# How two s levels of a model defect respond to change

A model defect binds an electron below a parabolic, isotropic conduction-band edge at $E=0$. Assume an effective mass $m$ of 0.25 electron masses, a range $a$ of 2 nm, and two s levels at $E_1$ = −45 meV and $E_2$ = −10 meV. **Which way, and how far, do they move when the potential or the mass changes?**

## The level condition

Measure lengths in $a$ and energies in $\hbar^2/2ma^2$ = 38.1 meV. For radial functions with $u(0)=0$, take $H=H_0+V$ with

$$H_0=-\frac{d^2}{dr^2},\qquad V=\sum_{i,j}|g_i\rangle\Lambda_{ij}\langle g_j|,$$

where $\Lambda$ is real, symmetric and invertible. For $E<0$, Schrödinger's equation gives $u=(E-H_0)^{-1}\sum_i c_ig_i$ with $c_i=\sum_j\Lambda_{ij}\langle g_j|u\rangle$. Projecting onto each $g_i$ yields

$$\det[\Lambda^{-1}-G(E)]=0,\qquad G_{ij}=\langle g_i|(E-H_0)^{-1}|g_j\rangle.$$

On the span of $n$ such bound states, $\langle H\rangle<0$ and $\langle H_0\rangle>0$, so $\langle V\rangle<0$. Hence $\Lambda$ has at least $n$ negative eigenvalues.

## Fitting the model

Choose $g_1=\sqrt2\,e^{-r}$ and $g_2=\sqrt2\,(1-2r)e^{-r}$. Their transforms $\tilde g=\sqrt{2/\pi}\int_0^\infty g\sin kr\,dr$ are

$$\tilde g_1=\frac{2k}{\sqrt\pi\,(1+k^2)},\qquad \tilde g_2=\frac{2k(k^2-3)}{\sqrt\pi\,(1+k^2)^2}.$$

Integrating $\tilde g_i\tilde g_j/(E-k^2)$ over $k>0$, with $t=1/(1+\sqrt{-E})$, gives

$$G=-t^2\begin{pmatrix}1&-2t\\-2t&1+4t^2\end{pmatrix}.$$

The levels are therefore $E=-(1/t-1)^2$ at the roots $0<t<1$ of

$$D(t)=\det(1-\Lambda G)=1+t^2\operatorname{tr}\Lambda-4\Lambda_{12}t^3+(4\Lambda_{22}+\det\Lambda)t^4.$$

Two levels leave one entry free. We choose the first column of $\Lambda^{-1}$ equal to that of $G(E_1)$; the level condition at $E_2$ then fixes the last entry. This gives $\Lambda_{11}$ = −6.82, $\Lambda_{12}$ = −2.57 and $\Lambda_{22}$ = −2.68.

## Predictions by reasoning

By the min–max principle, adding a positive semidefinite operator lowers no level.

1. **Multiply $V$ by $f>1$.** Since $H_0+fV=fH-(f-1)H_0$, each binding energy grows by more than the factor $f$.
2. **Multiply the mass by $f$ at fixed $V$.** Since $H_0/f+V=(H_0+fV)/f$, the levels are those of change 1 divided by $f$. Both deepen, but less.
3. **Raise $\Lambda_{22}$ by $\delta>0$.** This adds $\delta|g_2\rangle\langle g_2|$, so neither level falls.
4. **Raise $\Lambda_{22}$ to zero.** Then $\det\Lambda=-\Lambda_{12}^2<0$. One eigenvalue is negative, so at most one level survives.

## Calculated response

With $f$ = 1.1 and $\delta$ = 0.5, the roots of $D$ give these shifts:

| Change | Shift of $E_1$ (meV) | Shift of $E_2$ (meV) |
|---|---|---|
| 1. Stronger potential | −9.17 | −5.63 |
| 2. Heavier mass | −4.24 | −4.21 |
| 3. $\Lambda_{22}$ raised by $\delta$ | +8.22 | +2.79 |
| 4. $\Lambda_{22}=0$ | +22.7 | unbound |

The upper level reaches the band edge when $D(1)=0$, at $\Lambda_{22}$ = −1.18. Both eigenvalues of $\Lambda$ stay negative up to $\Lambda_{22}$ = −0.968, so a negative eigenvalue does not guarantee a level.

The energies of the two levels are plotted against $\Lambda_{22}$, with $\Lambda_{11}$ = −6.82 and $\Lambda_{12}$ = −2.57 held fixed. Both rise with $\Lambda_{22}$, as the min–max principle requires, and the upper one meets the band edge at −1.18; beyond that it is unbound, and its curve only follows the edge. The lower level stays bound and reaches −22.3 meV at $\Lambda_{22}=0$.

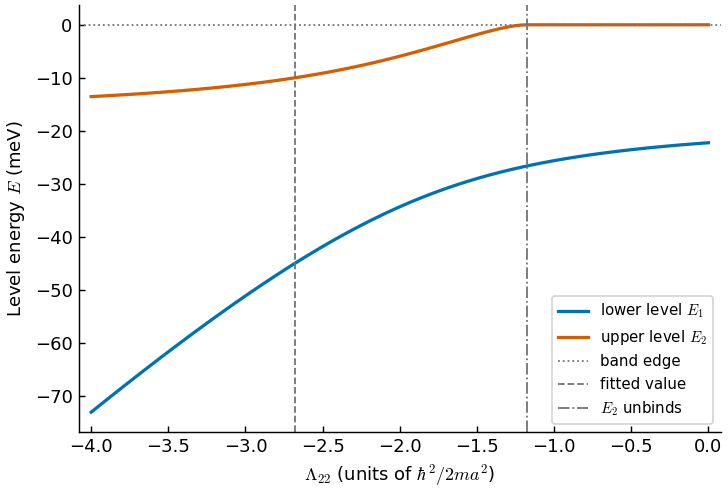

## A last change: rank one

Take $V=\lambda|g\rangle\langle g|$. Can a bound state lie inside the band, at $E_0=k_0^2>0$? It must have $\tilde u\propto\tilde g/(E_0-k^2)$. For smooth, normalisable $\tilde g$, square integrability and projection onto $g$ give the necessary and sufficient conditions

$$\tilde g(k_0)=0,\qquad \frac1\lambda=\int_0^\infty\frac{|\tilde g|^2}{E_0-k^2}\,dk.$$

For $g=g_1$ there is no positive zero, hence no such state. For $g=g_2$, the zero gives $E_0=3$ and the integral equals $1/4$. A repulsive strength $\lambda=4$, or 152 meV, thus binds $u\propto re^{-r}$ at 114 meV above the band edge. Changing $\lambda$ in either direction leaves the zero in place but breaks the second condition, so this bound state disappears.